\section*{Squeeze-film Q against pressure: the incompressible-gas assumption}

A plate oscillating above a fixed wall loses energy to the gas in the gap. With first-order slip and no gas compression, its quality factor $Q$ obeys
\begin{equation}
\frac1Q=\frac1{Q_i}+\frac1{Q_v}\,\frac{p}{p+p_s},\qquad
p_s=\frac{6}{h}\,\frac{2-\alpha}{\alpha}\,\mu\sqrt{\frac{\pi kT}{2m}} .
\label{eq:q}
\end{equation}
Here $p$ is the ambient pressure, $h$ the mean gap, $\mu$ the viscosity (independent of pressure), $m$ the molecular mass, $k$ Boltzmann's constant, $T$ the temperature and $\alpha$ the accommodation coefficient of both walls. $Q_i$ is the intrinsic value and $Q_v$ the no-slip film value. This page drops the assumption of no compression and keeps the rest.

\subsection*{Model and conventions}

The plate is a rigid strip of width $W$ and length $L$. It stays parallel to the wall and moves normal to it, with displacement $z\,e^{i\omega t}$ counted positive when the gap opens and $|z|\ll h\ll W$. Gas flows across the width only, without inertia, and is ideal and isothermal. The pressure at both edges and above the plate is $p$.

The frequency $\omega$ is held fixed. We define $1/Q$ as the energy lost per cycle divided by $2\pi$ times the peak elastic energy $\tfrac12 k_m|z|^2$ of the structure, whose stiffness is $k_m$. If the film force is $-Kz$, the loss per cycle is $\pi|z|^2\,\mathrm{Im}\,K$, so the film contributes $\mathrm{Im}\,K/k_m$ to $1/Q$.

\subsection*{Where the assumption enters}

The slip length at each wall is $b=\frac{2-\alpha}{\alpha}\lambda$, with mean free path $\lambda=(\mu/p)\sqrt{\pi kT/(2m)}$. Integrating the parabolic velocity profile with this slip multiplies the no-slip flow by $1+6b/h=1+p_s/p$. Let $P(x)e^{i\omega t}$ be the pressure change in the film. Since density is proportional to pressure, the linearised mass balance is
\begin{equation}
i\omega\,(hP+pz)=\frac{h^3(p+p_s)}{12\mu}\,\frac{d^2P}{dx^2}.
\label{eq:mass}
\end{equation}
The term $hP$ is the gas stored by compression. The assumption deletes it. Then $P$ is a parabola that vanishes at $x=\pm W/2$, and its integral over the plate gives
\begin{equation}
K_0=i\omega\,\frac{\mu LW^3}{h^3}\,\frac{p}{p+p_s},\qquad
\frac1{Q_v}=\frac{\omega\mu LW^3}{k_mh^3},
\end{equation}
which is the film term of \eqref{eq:q}.

\subsection*{Putting compression back}

Define the slip-corrected squeeze number
\begin{equation}
s=\frac{p_c}{p+p_s},\qquad p_c=\frac{3\mu\omega W^2}{h^2}.
\end{equation}
With $q^2=is$, the solution of \eqref{eq:mass} that vanishes at the edges is
\begin{equation}
P=-\frac{pz}{h}\left[1-\frac{\cosh(2qx/W)}{\cosh q}\right].
\end{equation}
Integrating over the plate and expanding $\tanh q$ for small $s$ gives
\begin{equation}
K=\frac{pLW}{h}\left(1-\frac{\tanh q}{q}\right)
=\frac{pLW}{h}\left(\frac{is}{3}+\frac{2s^2}{15}-\frac{17is^3}{315}+\dots\right).
\end{equation}
The first term is $K_0$. The second is real: it is a gas spring, which returns its energy within the cycle. The third is the first change in the loss, so
\begin{equation}
\boxed{\;\frac1Q=\frac1{Q_i}+\frac1{Q_v}\,\frac{p}{p+p_s}
\left[1-\frac{17}{105}\,\frac{p_c^2}{(p+p_s)^2}+\dots\right]\;}
\label{eq:corr}
\end{equation}
Compression lowers the film loss at second order in $s$, although the spring-to-damping ratio $\mathrm{Re}\,K/\mathrm{Im}\,K\simeq 2s/5$ is of first order.

To check the truncation, take the imaginary part without expanding. The bracket in \eqref{eq:corr} is then
\begin{equation}
B=\frac{3}{s\beta}\,\frac{\sinh\beta-\sin\beta}{\cosh\beta+\cos\beta},\qquad \beta=\sqrt{2s}.
\label{eq:full}
\end{equation}

\subsection*{Size for a nickel plate in sulfur hexafluoride}

Take $p=$ 30 kPa, $T=$ 300 K and $m=$ 146 amu. The strip has $W=$ 100 $\mu$m and $h=$ 2 $\mu$m, and moves at 20 kHz. The model gas has an assumed viscosity of 0.015 mPa\,s and an assumed $\alpha=$ 0.9. Nickel enters through $k_m$ and $Q_i$, which both drop out of the relative correction to the film term.

\begin{center}
\begin{tabular}{ll}
Quantity & Model value\\ \hline
$p_s$ & 9.01 kPa\\
$p_c$ & 14.1 kPa\\
$s$ & 0.362\\
Spring-to-damping ratio, $2s/5$ & 0.145\\
Drop in film loss, first correction & 2.13\%\\
Drop in film loss, from \eqref{eq:full} & 2.08\%
\end{tabular}
\end{center}

If the film supplies a fraction $\phi$ of the uncorrected $1/Q$, the total $1/Q$ falls by $\phi$ times the drop in film loss. Intrinsic loss therefore dilutes the correction.

Slip also weakens it. Setting $p_s=0$ in $s$ would give a first correction of 3.60\%, larger by the factor $(1+p_s/p)^2$.

To keep the first correction below a chosen fraction $\varepsilon$, \eqref{eq:corr} requires
\begin{equation}
p>p_c\sqrt{\frac{17}{105\,\varepsilon}}-p_s .
\end{equation}
For $\varepsilon=$ 0.01 this is 47.9 kPa, which is above the working pressure. At that tolerance, the compression term has to stay in the model.

The first correction in \eqref{eq:corr} is compared with the full drop in film loss, $1-B$ from \eqref{eq:full}, as the pressure varies at fixed $h=$ 2 $\mu$m, $W=$ 100 $\mu$m, $T=$ 300 K and a frequency of 20 kHz, with the same model gas and $\alpha$. The two curves nearly coincide at the working pressure, where both lie above the tolerance. Towards low pressure they separate, and the first correction overstates the drop.

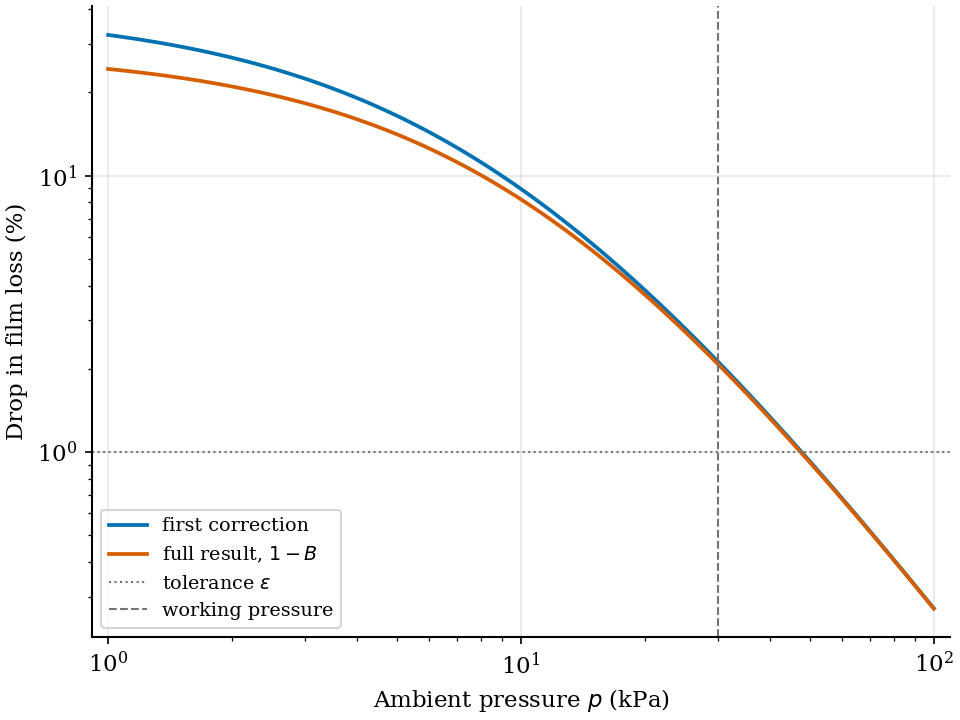

